Electrons drifting through a crystal keep colliding with its vibrations. Each collision sends them off in a random direction, and most of the collisions of fast electrons also hand a fixed portion of energy to the lattice. Two model materials, A and C, differ only in the length $l$: at any given electron energy, doubling $l$ halves the collision rate. In both, the electron mass is 0.4 times that of a free electron.

Panel (b) shows the steady drift velocity from simulated electron paths, with some points of C carried over from other runs by an exact scaling law of the model. The black squares in (a) mark mean energies from a strong-field formula.

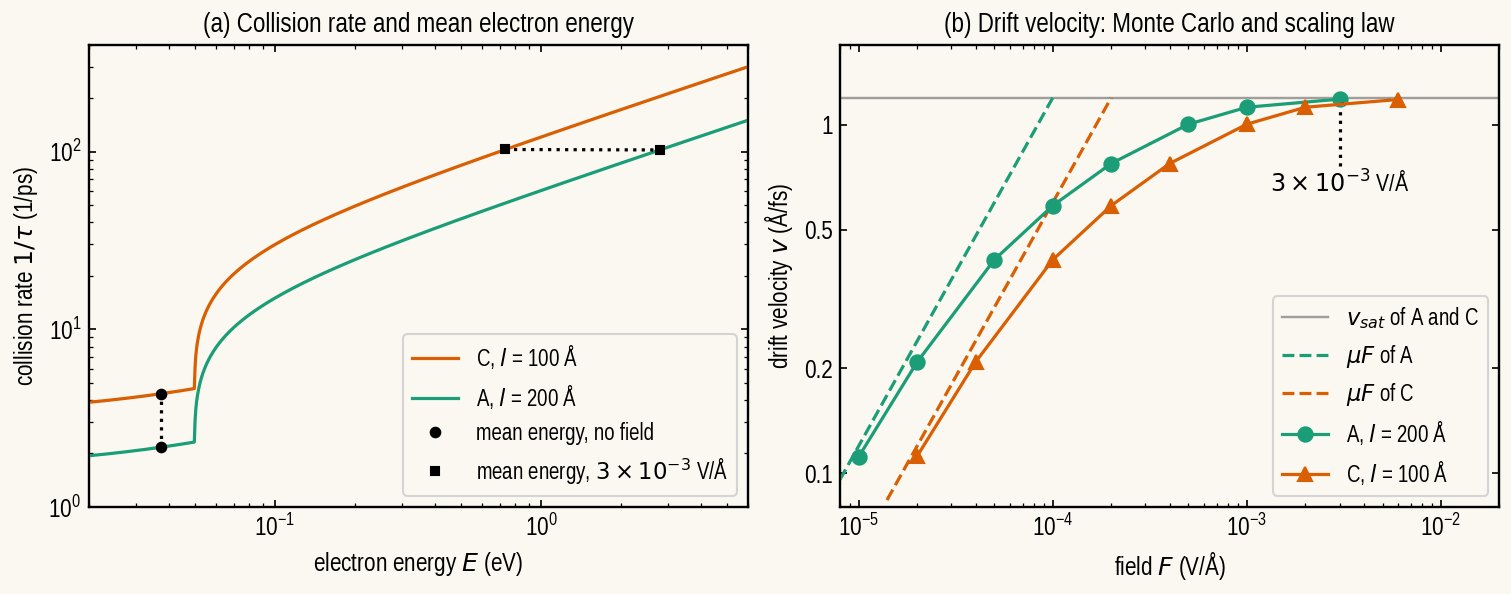

**Question.** At the left of panel (b), A drifts nearly twice as fast as C in the same field. At the field marked by the dotted line, this lead has all but vanished. Why?

1. At high energy the collision rate no longer depends on $l$, so electrons in A and C are slowed equally.
2. The strong field brings the electrons of A and C to the same mean energy, and so to the same drift velocity.
3. Electrons in A become so much faster than those in C that they cover their longer paths between collisions in the same time.
4. The strong field lines up the electrons' motion, so the drift velocity reaches their full speed in both materials.

**Answer: 3.**

Compare the two dotted connections in panel (a). Without a field, the circles sit one above the other: same energy, different collision rates. In the strong field, the squares sit side by side: different energies, almost the same collision rate.

Read the energies of the two squares and divide the larger by the smaller. Since the masses are equal, the square root of this ratio is the ratio of typical speeds. It comes out close to 2, just what is needed to make up for paths twice as long.

The extra speed has the same origin as the longer paths. Fewer collisions per distance also mean fewer chances to give energy to the lattice, so the electrons in A heat up further before losses balance the field's heating. Their speed is mostly random motion, which adds nothing to the drift but brings the next collision sooner.

You can check that this time sets the drift. The reciprocal of the collision rate at the squares is the typical time between collisions. In the marked field, an electron gains about 0.13 Å/fs of velocity along the force every femtosecond. Multiply the two, and you land within roughly 10% of the grey line in panel (b).

**Why the others fail**

- **Option 1:** Follow the orange and teal curves in (a) to the right-hand edge. Their vertical separation does not close. On a logarithmic axis, a constant separation means a constant ratio, here a factor of 2. The rates agree only because the two squares lie at different energies.

- **Option 2:** The squares are far apart horizontally. Had the mean energies been equal, electrons in A would have collided about half as often as those in C, and A would have kept its lead.

- **Option 4:** An electron of this mass with 1 eV of kinetic energy moves at about 9.4 Å/fs. The square for A lies well to the right of 1 eV, yet the drift velocity in (b) is only a little above 1 Å/fs. The motion is still almost random, with a slight bias along the force.

The cancellation needs the same collisions to control both direction and energy. Impurities that only deflect electrons would upset it. The model also lets electrons gain energy without changing their mass, which a real crystal would not allow at the energies of these squares.